# Energy-loss error from an impact-parameter cutoff

## Premises

**Student:** Suppose a trajectory code follows a sputtered atom through the gas and ignores every collision whose impact parameter exceeds some cutoff. A power-law force reaches to any distance, so the ignored collisions fill an infinite area. How can dropping infinitely many collisions leave a small error?

**Lecturer:** We have to weight each collision by the energy it removes and then see whether the weighted area converges. I will use four premises.

1. The projectile has mass $m$, speed $v$ and laboratory kinetic energy $E=\tfrac12mv^2$. The gas atoms have mass $M$, are placed at random with uniform number density $n$, and are at rest before they are struck.
2. Collisions are independent two-body events, elastic and governed by classical nonrelativistic mechanics.
3. At every separation $r$ the pair potential is $V(r)=C/r^s$, with $C>0$ and $s>1$. The force is therefore repulsive.
4. The code follows the full two-body orbit when the impact parameter $b$ is at most $b_c$, and records no collision when $b>b_c$.

The impact parameter is the distance at which the projectile would pass the gas atom if there were no force. The relative motion has the reduced mass $\mu=mM/(m+M)$ and the centre-of-mass energy

$$E_c=\tfrac12\mu v^2=\frac{M}{m+M}\,E .$$

I write $\chi$ for the angle through which the relative velocity is turned, with $0\le\chi\le\pi$.

## The quantity that is omitted

**Student:** You now have two energies. Of which one does the projectile lose a fraction?

**Lecturer:** Of the laboratory energy $E$. The centre of mass moves with speed $u=mv/(m+M)$. In its frame the gas atom arrives with speed $u$, and an elastic collision turns that velocity through $\chi$ without changing its length. The atom started at rest in the laboratory, so its final laboratory velocity equals the change in its velocity, which is the same in both frames. Two vectors of length $u$ that enclose the angle $\chi$ differ by a vector of length $2u\sin(\chi/2)$. The recoil energy is thus $T=2Mu^2\sin^2(\chi/2)$, and by energy conservation this is what the projectile loses. Dividing by $E$ gives

$$\frac{T}{E}=L\sin^2\frac{\chi}{2},\qquad L=\frac{4mM}{(m+M)^2}. \tag{1}$$

Along an element of path $d\ell$, the mean number of collisions with impact parameter between $b$ and $b+db$ is $n\,2\pi b\,db\,d\ell$. Adding their losses gives the mean rate of energy loss at energy $E$:

$$\left\langle-\frac{dE}{d\ell}\right\rangle=nES,\qquad S=2\pi L\int_0^\infty b\,\sin^2\frac{\chi}{2}\,db. \tag{2}$$

I call $S$ the fractional energy-loss cross-section. It is an area in which each ring $2\pi b\,db$ is weighted by the fraction $T/E$. By premise 4 the code stops this integral at $b_c$, so it omits

$$\Delta S=2\pi L\int_{b_c}^\infty b\,\sin^2\frac{\chi}{2}\,db. \tag{3}$$

The integrand is nonnegative, so the cutoff makes the code underestimate the rate of loss. To evaluate $\Delta S$ we need $\chi$ at large $b$.

## A relation for the deflection

**Student:** If you assume a straight path to get that angle, you will be estimating one error by making another of unknown size and sign. I would like to know at least on which side the answer falls.

**Lecturer:** Then we start from the curved orbit. Let $r$ and $\theta$ be polar coordinates of the relative position, with $\theta=0$ at closest approach. Conservation of angular momentum and of energy give

$$r^2\dot\theta=vb,\qquad \tfrac12\mu\left(\dot r^2+r^2\dot\theta^2\right)+\frac{C}{r^s}=E_c .$$

For $b>0$ put $y=b/r$, and let a prime denote $d/d\theta$. The first law gives $\dot\theta=vy^2/b$, from which $r\dot\theta=vy$ and $\dot r=-vy'$. Dividing the second law by $E_c$ then gives

$$y'^2+y^2+\varepsilon y^s=1,\qquad \varepsilon=\frac{C}{E_c\,b^s}. \tag{4}$$

The parameter $\varepsilon$ is the potential energy at distance $b$ in units of $E_c$. At closest approach $y'=0$, so the value $y_0$ there satisfies $y_0^2+\varepsilon y_0^s=1$. The left side increases with $y_0$ from zero and exceeds one at $y_0=1$, so there is a single positive root, and $y_0<1$.

On the outgoing branch $y$ falls from $y_0$ to zero, which it reaches at an angle $\theta_0$. There Eq. (4) gives $y'=-1$. The incoming branch is the mirror image, so the position vector sweeps through $2\theta_0$ in all. An undeflected passage would sweep through $\pi$, and therefore

$$\chi=\pi-2\theta_0,\qquad \sin\frac{\chi}{2}=\cos\theta_0 .$$

**Student:** That has moved the difficulty into $\theta_0$. At large $b$ you want the small difference between $\theta_0$ and $\pi/2$.

**Lecturer:** We can get that difference directly. Differentiate Eq. (4) and divide by $2y'$, which is nonzero away from closest approach:

$$y''+y=-\frac{s\varepsilon}{2}\,y^{s-1}. \tag{5}$$

Multiply by $\cos\theta$ and notice that the left side becomes a derivative,

$$(y''+y)\cos\theta=\left(y'\cos\theta+y\sin\theta\right)' .$$

The bracket vanishes at $\theta=0$, where $y'=0$. It equals $-\cos\theta_0$ at $\theta_0$, where $y=0$ and $y'=-1$. Integrating between these limits therefore gives

$$\sin\frac{\chi}{2}=\frac{s\varepsilon}{2}\int_0^{\theta_0}y^{s-1}\cos\theta\,d\theta. \tag{6}$$

No expansion has been made. The left side is the function that appears in Eq. (3), and the small parameter stands as a factor on the right.

## Enclosing the orbit

**Student:** But the unknown orbit is still inside the integral.

**Lecturer:** We will enclose it between two known curves. Treat Eq. (5) as a driven oscillator with $y(0)=y_0$ and $y'(0)=0$. Variation of constants turns it into

$$y(\theta)=y_0\cos\theta-\frac{s\varepsilon}{2}\int_0^\theta\sin(\theta-\psi)\,y(\psi)^{s-1}\,d\psi. \tag{7}$$

If the orbit extended as far as $\theta=\pi/2$, the first term would vanish there and the second would make $y$ negative, which is impossible for $y=b/r$. Hence $\theta_0<\pi/2$. Throughout the outgoing branch the integral in Eq. (7) is then nonnegative, and since $y_0<1$ we have $y\le\cos\theta$. The curve $y=\cos\theta$ is the straight line $r\cos\theta=b$, so at each angle the orbit lies at least as far out as that line.

For a bound on the other side, use $y\le1$ and $s>1$ to write $y^{s-1}\le1$. The integral in Eq. (7) is then at most $1-\cos\theta$. Also $y_0\ge y_0^2=1-\varepsilon y_0^s\ge1-\varepsilon$. Together these give

$$\cos\theta-\delta\le y\le\cos\theta,\qquad \delta=\varepsilon\left[\cos\theta+\frac s2(1-\cos\theta)\right]. \tag{8}$$

**Student:** The straight line runs out to $\pi/2$, and your orbit ends at $\theta_0$. You are comparing functions on different intervals.

**Lecturer:** Define $y=0$ between $\theta_0$ and $\pi/2$. This lets us extend the integral in Eq. (6) to $\pi/2$ without changing its value. The upper bound in Eq. (8) still holds on the added interval, because $\cos\theta\ge0$ there. For $\varepsilon\le1$ the lower bound is a decreasing function of $\theta$ and is already nonpositive at $\theta_0$, so it holds there too.

Now we need the integral of a power of the cosine. The substitution $t=\cos^2\theta$ turns it into Euler's beta integral:

$$J_p=\int_0^{\pi/2}\cos^p\theta\,d\theta=\frac{\sqrt\pi}{2}\,\frac{\Gamma\left(\frac{p+1}{2}\right)}{\Gamma\left(\frac p2+1\right)} .$$

Using $\Gamma(s/2+1)=(s/2)\,\Gamma(s/2)$, define

$$k=sJ_s=\sqrt\pi\,\frac{\Gamma\left(\frac{s+1}{2}\right)}{\Gamma\left(\frac s2\right)},\qquad K=kC. \tag{9}$$

Then Eq. (6) can be written as

$$\sin\frac{\chi}{2}=\frac{K}{2E_c\,b^s}\,g(\varepsilon),\qquad g(\varepsilon)=\frac{1}{J_s}\int_0^{\pi/2}y^{s-1}\cos\theta\,d\theta. \tag{10}$$

Because $s>1$, the power $y^{s-1}$ increases with $y$, and the upper bound in Eq. (8) gives $g\le1$ for every $\varepsilon$. Because $\delta\le s\varepsilon$, the orbit tends uniformly to $\cos\theta$ as $\varepsilon\to0$. The power $y^{s-1}$ is uniformly continuous for $0\le y\le1$, so the integral tends to $J_s$ and $g\to1$. At large impact parameter, therefore,

$$\chi\simeq\frac{K}{E_c\,b^s}, \tag{11}$$

where $\simeq$ means that the ratio of the two sides tends to one.

**Student:** Does the straight-path argument give the same coefficient? It also seems to contradict itself, since a projectile that keeps its velocity loses no energy.

**Lecturer:** Let $z=vt$ measure distance along the straight path, with $t$ now the time. The transverse force is $sCb/r^{s+2}$, with $r^2=b^2+z^2$. With $z=b\tan\theta$, its impulse is

$$\Delta p=\frac{sCb}{v}\int_{-\infty}^{\infty}\frac{dz}{(b^2+z^2)^{(s+2)/2}}=\frac{2sCJ_s}{v\,b^s}=\frac{2K}{v\,b^s}.$$

Dividing by the relative momentum $\mu v=2E_c/v$ reproduces Eq. (11). The longitudinal force is odd in $z$, so its impulse vanishes on this path.

As for the energy, the impulse is of first order in $C$, while the recoil energy $\Delta p^2/2M$ is of second order. Holding the velocity fixed to find a first-order impulse is thus consistent with a second-order loss. Using $\mu^2/(mM)=L/4$, we find

$$\frac{\Delta p^2}{2ME}=\frac{LK^2}{4E_c^2\,b^{2s}},$$

which is Eq. (1) combined with Eq. (10) at $g=1$. The curved orbit has added the information that this value is an upper bound on the fractional loss.

## The omitted cross-section

**Student:** Then we can do the integral over the ignored collisions.

**Lecturer:** Insert Eq. (10) into Eq. (3):

$$\Delta S=\frac{\pi LK^2}{2E_c^2}\int_{b_c}^\infty g^2\,b^{1-2s}\,db. \tag{12}$$

For $s>1$ the integral of $b^{1-2s}$ from $b_c$ to infinity is $b_c^{2-2s}/(2s-2)$. Setting $g=1$ therefore gives

$$\boxed{\;\Delta S_0=\frac{\pi LK^2\,b_c^{\,2-2s}}{4(s-1)E_c^2}\;} \tag{13}$$

with $L$ from Eq. (1) and $K$ from Eq. (9).

The ratio $\Delta S/\Delta S_0$ is the mean of $g^2$ over $b>b_c$, taken with the weight $b^{1-2s}$. All those collisions have $\varepsilon<\varepsilon_c$, where $\varepsilon_c=C/(E_cb_c^s)$. Since $g\le1$, and $g\to1$ as $\varepsilon\to0$, it follows that

$$\Delta S\le\Delta S_0\ \text{ for every } b_c>0,\qquad \Delta S\simeq\Delta S_0\ \text{ as } b_c\to\infty .$$

This answers your opening objection. The number of collisions per unit impact parameter grows as $b$, but the loss in each falls as $b^{-2s}$, and the product has a finite integral.

If we write $\chi_c=K/(E_cb_c^s)$ for the small-angle deflection at the cutoff, the result becomes

$$\Delta S_0=\frac{\pi b_c^2}{s-1}\cdot\frac{L\chi_c^2}{4}.$$

The infinite region outside the cutoff thus removes as much energy, to leading order, as an area $\pi b_c^2/(s-1)$ in which every collision had the loss of a collision at the cutoff.

**Student:** Your formula blows up at $s=1$. Is that a failure of the estimate, or does the loss itself diverge?

**Lecturer:** The loss itself diverges. Equations (4) to (7) and the conclusion $\theta_0<\pi/2$ hold for any $s>0$. For $0<s\le1$ we have $y^{s-1}\ge1$, so Eq. (6) gives $\cos\theta_0\ge(s\varepsilon/2)\sin\theta_0$. That is $\tan(\chi/2)\ge s\varepsilon/2$, or

$$\sin^2\frac{\chi}{2}\ge\frac{s^2\varepsilon^2}{4+s^2\varepsilon^2}.$$

The right side falls as $b^{-2s}$ at large $b$, and the integral of $b^{1-2s}$ diverges at infinity for $s\le1$. Under the other premises, any finite cutoff would then omit an infinite cross-section. This is why premise 3 requires $s>1$.

## How large the cutoff has to be

**Student:** A limit as $b_c\to\infty$ does not tell me how close Eq. (13) is at the cutoff I choose. Your upper bound might be far too high.

**Lecturer:** For $s\ge2$ we can bound it from below as well; take $\varepsilon_c\le1$. The function $y^{s-1}$ is then convex, so it lies on or above its tangent at $y=\cos\theta$. With Eq. (8) this gives

$$y^{s-1}\ge\cos^{s-1}\theta-(s-1)\,\delta\cos^{s-2}\theta .$$

Multiply by $\cos\theta$, insert $\delta$, and integrate from $0$ to $\pi/2$. The first term gives $J_s$, and the second gives $(s-1)\varepsilon\,[J_s+\tfrac s2(J_{s-1}-J_s)]$. Dividing by $J_s$, we obtain

$$g\ge1-a\varepsilon,\qquad a=(s-1)\left[1+\frac s2\left(\frac{J_{s-1}}{J_s}-1\right)\right]. \tag{14}$$

If $a\varepsilon\le1$, squaring gives $g^2\ge1-2a\varepsilon$. If $a\varepsilon>1$, the same inequality holds because its right side is negative. We now need the mean of $\varepsilon=\varepsilon_c(b_c/b)^s$ with the weight of Eq. (12):

$$\frac{\int_{b_c}^\infty\varepsilon\,b^{1-2s}\,db}{\int_{b_c}^\infty b^{1-2s}\,db}=\frac{2s-2}{3s-2}\,\varepsilon_c .$$

The omitted cross-section is therefore enclosed by

$$1-B\varepsilon_c\le\frac{\Delta S}{\Delta S_0}\le1,\qquad B=\frac{4(s-1)}{3s-2}\,a. \tag{15}$$

This gives "large" a definite meaning. If the potential at the cutoff is small enough that $B\,V(b_c)/E_c\ll1$, then Eq. (13) exceeds the omitted cross-section by at most the fraction $B\varepsilon_c$ of its own value.

## The relative error of the loss rate

**Student:** I still have an area, and I cannot judge an area until I compare it with something. What is the error in the rate at which the atom slows down?

**Lecturer:** By Eq. (2) the code gives $nE(S-\Delta S)$ in place of $nES$, so the rate is too low by the fraction $f=\Delta S/S$. To find $S$, introduce the distance of closest approach in a head-on collision,

$$d=\left(\frac{C}{E_c}\right)^{1/s}.$$

With $x=b/d$ we have $\varepsilon=x^{-s}$. Equation (4) contains no parameters besides $\varepsilon$ and $s$, so at given $s$ the deflection is a function of $x$. Equation (2) becomes

$$S=\pi Ld^2A_s,\qquad A_s=2\int_0^\infty x\,\sin^2\frac{\chi}{2}\,dx. \tag{16}$$

The pure number $A_s$ is finite, because the squared sine is at most one at small $x$ and the tail is bounded by Eq. (13). Since $K/E_c=kd^s$, dividing Eq. (13) by Eq. (16) gives

$$f\le f_0=\frac{\Delta S_0}{S}=\frac{k^2}{4(s-1)A_s}\left(\frac{d}{b_c}\right)^{2s-2}. \tag{17}$$

The factor $L$ has cancelled, so at given $E_c$ and given potential the relative error is independent of the masses. To keep $f$ at or below a tolerance $\eta$, it is sufficient to choose

$$b_c\ge b_\eta=d\left[\frac{k^2}{4(s-1)A_s\,\eta}\right]^{1/(2s-2)}. \tag{18}$$

The code handles on average $n\pi b_c^2$ collisions per unit path. With $b_c=b_\eta$, this number grows as $\eta^{-1/(s-1)}$ when the tolerance is tightened.

**Student:** But the atom slows down. A cutoff that is good enough at the start need not stay good enough.

**Lecturer:** Correct, because $d$ grows as $E_c$ falls. At fixed $b_c$, Eq. (17) gives $f_0\propto E_c^{-(2s-2)/s}$. If instead you keep $b_c/d$ fixed, which is the same as cutting off at a fixed deflection angle, the lower limit of the omitted integral in $x$ does not move. Then $\Delta S$ and $S$ both scale as $d^2$, and $f$ has the same value at every energy.

In that case the error can be carried over to a path length. Define the continuous-slowing-down path between two energies as $\int dE/(nES)$. Replacing $S$ by $(1-f)S$ lengthens this path by the factor $1/(1-f)$.

**Student:** Since I know what is missing, could I put it back without following more collisions?

**Lecturer:** For the mean loss rate you can. Subtract energy continuously between collisions at the rate $nE\,\Delta S_0$ per unit path. The total rate is then $nE(S-\Delta S+\Delta S_0)$, which is too high by the fraction $f_0-f$. Under the conditions of Eq. (15), this remainder lies between zero and $B\varepsilon_cf_0$.

## Copper on argon

**Student:** I would like to see Eq. (13) checked against the full orbits, for a copper atom in argon with $s=8$ and $E_c=$ 2 eV.

**Lecturer:** For that we need $\theta_0$ in a form suited to quadrature. Equation (4) gives

$$\theta_0=\int_0^{y_0}\frac{dy}{\sqrt{1-y^2-\varepsilon y^s}} .$$

Label each orbit by $w=d/r_0$, where $r_0=b/y_0$ is its distance of closest approach. For $s=8$ we have $\varepsilon y_0^8=w^8$, and hence $y_0^2=1-w^8$. Substitute $y=y_0\sin\varphi$. The expression under the root factorises as $\cos^2\varphi\,(1+w^8P)$, with $P=\sin^2\varphi+\sin^4\varphi+\sin^6\varphi$. The cosine cancels against the one in $dy$, leaving

$$\theta_0(w)=\int_0^{\pi/2}\sqrt{\frac{1-w^8}{1+w^8P}}\;d\varphi .$$

The impact parameter follows from $x^2=y_0^2/w^2=w^{-2}-w^6$, so that $2x\,dx=-(2w^{-3}+6w^5)\,dw$. Equation (3) becomes

$$\Delta S=\pi Ld^2\int_0^{w_c}\left(2w^{-3}+6w^5\right)\cos^2\theta_0(w)\,dw, \tag{19}$$

where $w_c$ solves $w_c^{-2}-w_c^6=(b_c/d)^2$. With the upper limit $w_c=1$, which corresponds to $b_c=0$, the integral is $A_8$.

The pure numbers for $s=8$ are $k=35\pi/32=$ 3.44, $a=$ 8.80, $B=$ 11.2 and, by quadrature, $A_8=$ 0.539.

Take the masses as $m=$ 63.546 amu and $M=$ 39.948 amu. Then $L=$ 0.948, and the copper atom has the laboratory energy $E=$ 5.18 eV.

**Student:** You have not fixed the strength of the potential.

**Lecturer:** I assume a head-on distance $d=$ 2 Å at this energy. It is a model parameter, so the cross-sections that follow belong to this model of the pair. It gives $C=E_cd^8=$ 512 eV Å⁸ and $K=$ 1759 eV Å⁸. The full cross-section from Eq. (16) is $S=$ 6.42 Å².

For three cutoffs, the table gives the estimate of Eq. (13), the lower bound of Eq. (15), and the ratio and relative error obtained from the full orbits through Eq. (19).

| $b_c$ (Å) | $\varepsilon_c$ | $\Delta S_0$ (Å²) | $1-B\varepsilon_c$ | $\Delta S/\Delta S_0$ | $f$ (%) |
|---|---|---|---|---|---|
| 3.0 | 0.0390 | 0.0172 | 0.563 | 0.800 | 0.215 |
| 3.5 | 0.0114 | 0.00199 | 0.873 | 0.932 | 0.0289 |
| 4.0 | 0.00391 | 3.07 × 10⁻⁴ | 0.956 | 0.976 | 0.00466 |

In each row the ratio lies between the lower bound and one, and it rises towards one as the cutoff grows.

**Student:** So in the first row, where $\chi_c=$ 0.134 rad, the formula puts the error of the loss rate at no more than 0.268 %, and the full orbits give 0.215 %. Adding the continuous loss would leave an excess of 0.054 %. Which cutoff do I need if I add nothing and want the rate correct to 0.1 %?

**Lecturer:** Equation (18) gives $b_\eta=$ 3.22 Å. At that cutoff Eq. (19) yields $f=$ 0.088 %, which is inside the tolerance. If you held the cutoff fixed while the energy halved, the bound $f_0$ would grow by the factor $2^{7/4}=$ 3.36. If you scale it as $b_c=$ 1.61 $\times\,(C/E_c)^{1/8}$, the mean loss rate of the model stays too low by the same 0.088 % at every energy.

How fast does the error fall as the cutoff grows, and how tightly do the bounds enclose it? The plot shows $f_0$ from Eq. (17) and the lower bound $(1-B\varepsilon_c)f_0$ from Eq. (15) against $b_c$ for $s=8$, $E_c=$ 2 eV and $d=$ 2 Å, with the full-orbit values at the three tabulated cutoffs and at $b_\eta$ as points. The points lie between the two curves, which close in on each other at large cutoffs, while $f_0$ falls as $b_c^{-14}$ and crosses the tolerance of 0.1 % at $b_\eta=$ 3.22 Å.

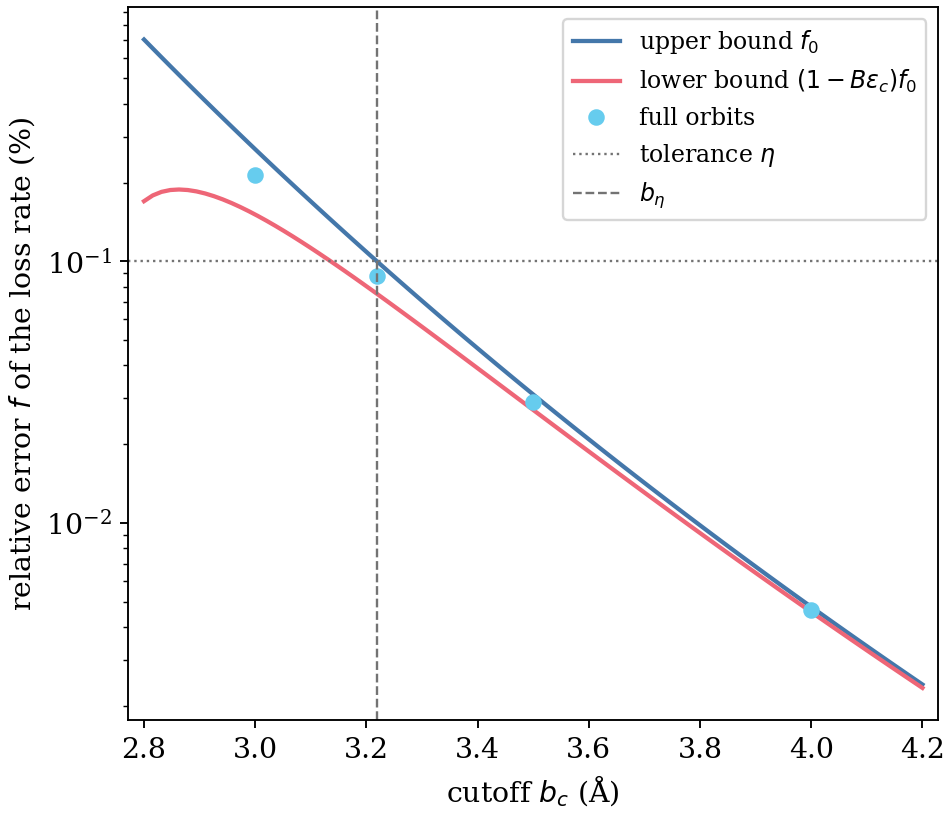

